Knock-in branching and the steady buried halogen inventory

An ion that strikes a halogenated surface can send a halogen atom out into the gas or drive it into the solid. This guide derives how the halogen divides between these two outcomes, and how much of it is stored below the surface when etch cycles repeat. At each stop, write down your prediction before you read on.

PREMISES AND CONVENTIONS

1. At the start of each ion step the surface holds N halogen atoms per unit area. The preceding dose restores this value in every cycle.

2. Φ is the ion fluence, in ions per unit area, counted from the start of the ion step. A small fluence dΦ desorbs a fraction Sd dΦ of the surface halogen and implants a fraction Sk dΦ. The cross sections Sd and Sk are constant, and Sd includes halogen that leaves within etch products. No other process removes surface halogen.

3. Each implanted atom comes to rest at depth R below the surface as it is at that moment. It then stays fixed in the solid.

4. The surface never grows outward, and it recedes by h in each cycle.

5. A buried atom is lost when the receding surface reaches it, and in no other way. On exposure it leaves at once and does not rejoin the surface halogen.

6. The process is in its steady state: every cycle repeats the one before.

STEP 1. HOW FAST DOES THE SURFACE EMPTY?

Stop and predict: does implantation slow the loss of surface halogen, or speed it up?

It speeds it up, because an implanted atom has left the surface just as a desorbed one has. With n(Φ) the surface halogen per unit area, the two losses add:

dn/dΦ = −(Sd + Sk) n, with n(0) = N.

Separating the variables gives dn/n = −(Sd + Sk) dΦ. Integration from 0 to Φ gives ln(n/N) = −(Sd + Sk) Φ, so

n(Φ) = N exp[−(Sd + Sk) Φ].

STEP 2. HOW MUCH IS BURIED IN ONE CYCLE?

Stop and predict: if Sd and Sk both double, what happens to the buried share after complete removal?

The amount implanted during dΦ is Sk n dΦ. For an ion step of total fluence Φc, the amount buried per unit area is

b = ∫₀^Φc Sk N exp[−(Sd + Sk) Φ] dΦ
  = N [Sk/(Sd + Sk)] {1 − exp[−(Sd + Sk) Φc]}.

Complete removal is the limit (Sd + Sk) Φc → ∞. The exponential then vanishes, and

b = N f, with f = Sk/(Sd + Sk).

Doubling both cross sections leaves f unchanged. It halves the fluence needed to reach a given degree of removal, since the exponent contains the product (Sd + Sk) Φc.

STEP 3. HOW LONG DOES A BURIED ATOM STAY?

Let s be the total distance the surface has receded since the first cycle. An atom buried when the recession is s₀ rests at the fixed position s₀ + R, measured from the original surface.

Stop and predict: at what value of s is it exposed?

It is exposed when s = s₀ + R. Each atom therefore remains buried while the surface recedes by R, whatever the moment of its burial. Since one cycle supplies a recession h, this stay corresponds to R/h cycles' worth of recession.

STEP 4. THE AVERAGE INVENTORY

Let β(s) be the amount buried per unit area and per unit recession. It may contain sharp pulses. In the steady state it has period h, and its integral over any full period is b.

At recession s, the atoms still buried are those implanted during the last distance R of recession. The buried inventory per unit area is thus

B(s) = ∫₀^R β(s − v) dv,

where v is the recession since burial.

Define the cycle average ⟨B⟩ by giving equal weight to equal amounts of recession:

⟨B⟩ = (1/h) ∫₀^h B(s) ds.

Stop and predict: will the shape of β within the cycle affect ⟨B⟩?

Insert B(s) and exchange the order of integration:

⟨B⟩ = (1/h) ∫₀^R [ ∫₀^h β(s − v) ds ] dv.

For each v the inner integral covers one full period of β, so it equals b. The shape of β drops out, and

⟨B⟩ = (1/h) ∫₀^R b dv = b R/h.

With complete removal, b = N f, and the result is

⟨B⟩ = N f R/h = N [Sk/(Sd + Sk)] R/h.

For a finite ion step the same argument gives this value multiplied by 1 − exp[−(Sd + Sk) Φc].

STEP 5. WHEN IS THIS ALSO THE TIME AVERAGE?

If the surface recedes at a constant rate, equal recession means equal time, and ⟨B⟩ is also the average over time.

Stop and predict: what can be said if the surface pauses during the dose?

Suppose R lies strictly between m h and (m + 1) h, with m a whole number. After m full cycles from its burial, an atom has seen a recession m h, less than R, and is still buried. After m + 1 cycles the recession exceeds R, and the atom has been exposed. Its stay therefore lies between m and m + 1 cycles.

In the steady state, the time-averaged inventory equals the amount buried per cycle times the mean stay in cycles. For complete removal it therefore lies between N f m and N f (m + 1), whatever the timing of the recession. The value N f R/h lies in the same interval.

STEP 6. WHERE DOES THE INVENTORY SIT?

Stop and predict: averaged over a cycle, is the buried halogen concentrated near depth R?

It is not. As the surface approaches a buried atom, the atom's depth falls from R to 0, and it spends a recession dz in each depth interval dz. With N f atoms per unit area buried for every recession h, the interval holds on average N f dz/h atoms per unit area. The recession-averaged concentration is therefore uniform:

c = N f/h for 0 < z < R.

Multiplying by R recovers ⟨B⟩. A larger R extends the loaded layer without raising its average concentration.

STEP 7. CHANGE ONE PREMISE

Now let exposed halogen rejoin the surface, where it meets the same two cross sections. Let N be the fresh halogen supplied per cycle, and let every surface atom eventually be desorbed or implanted.

Stop and predict: does the inventory rise or fall?

A fresh atom is buried at least once with probability f, at least twice with probability f², and so on. Its expected number of burials is

f + f² + f³ + … = f/(1 − f) = Sk/Sd.

The steady burial per cycle becomes N Sk/Sd. Each burial again lasts for a recession R, so the inventory becomes N (Sk/Sd) R/h. It exceeds the earlier result by the factor 1/(1 − f). The fate of exposed halogen thus belongs among the premises.

The two inventories nearly coincide while Sk is much smaller than Sd, then separate: with rejoining the inventory grows in proportion to Sk/Sd, while with immediate departure it bends over. Both are plotted against Sk/Sd in units of N R/h, with N, R and h held fixed and every surface atom eventually desorbed or implanted. At Sk = Sd, rejoining doubles the inventory.

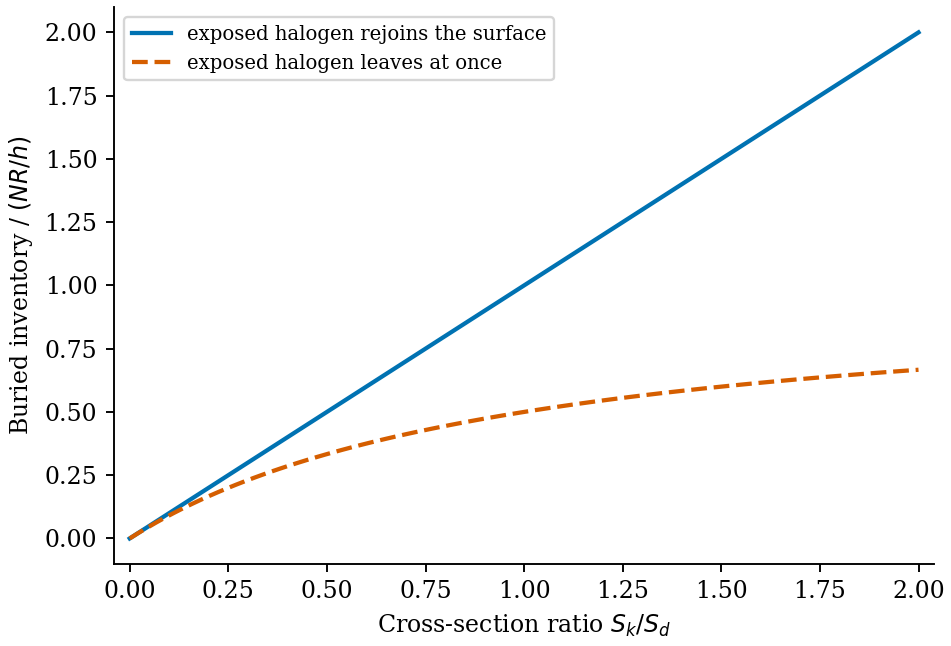

NUMERICAL ILLUSTRATION: FLUORINE ON SiO₂ UNDER Ar⁺

Consider a model SiO₂ surface that is fluorinated and then exposed to Ar⁺ in each cycle. All inputs are assumed model parameters:

Surface fluorine: N = 1.6 × 10¹⁵ cm⁻²
Desorption cross section: Sd = 1.9 × 10⁻¹⁵ cm²
Knock-in cross section: Sk = 10⁻¹⁶ cm²
Ar⁺ fluence per cycle: Φc = 4 × 10¹⁵ cm⁻²
Burial depth: R = 0.9 nm
Recession per cycle: h = 0.2 nm

Premises 1 to 6 apply, including the immediate departure of exposed fluorine.

Stop and predict: will the stored fluorine exceed the amount buried in one cycle?

First, the branching fraction is

f = Sk/(Sd + Sk) = 0.0500.

The fraction of surface fluorine left after the ion step is exp[−(Sd + Sk) Φc] = 3.35 × 10⁻⁴. The complete-removal formula overstates the burial of this finite step by that same fraction of the complete-removal value.

Next, complete removal buries

N f = 8.00 × 10¹³ cm⁻² per cycle.

The stay corresponds to R/h = 4.50 cycles' worth of recession. The stored amount exceeds one cycle's burial by this factor:

⟨B⟩ = N f R/h = 3.60 × 10¹⁴ cm⁻².

If the recession pauses during the dose, the time average lies between 3.20 × 10¹⁴ and 4.00 × 10¹⁴ cm⁻², by Step 5.

The average fluorine concentration between the surface and depth R is

c = N f/h = 4.00 × 10²¹ cm⁻³.

For this model, the steady buried fluorine inventory is 3.60 × 10¹⁴ cm⁻², or 0.225 times the fluorine present on the surface at the start of each ion step.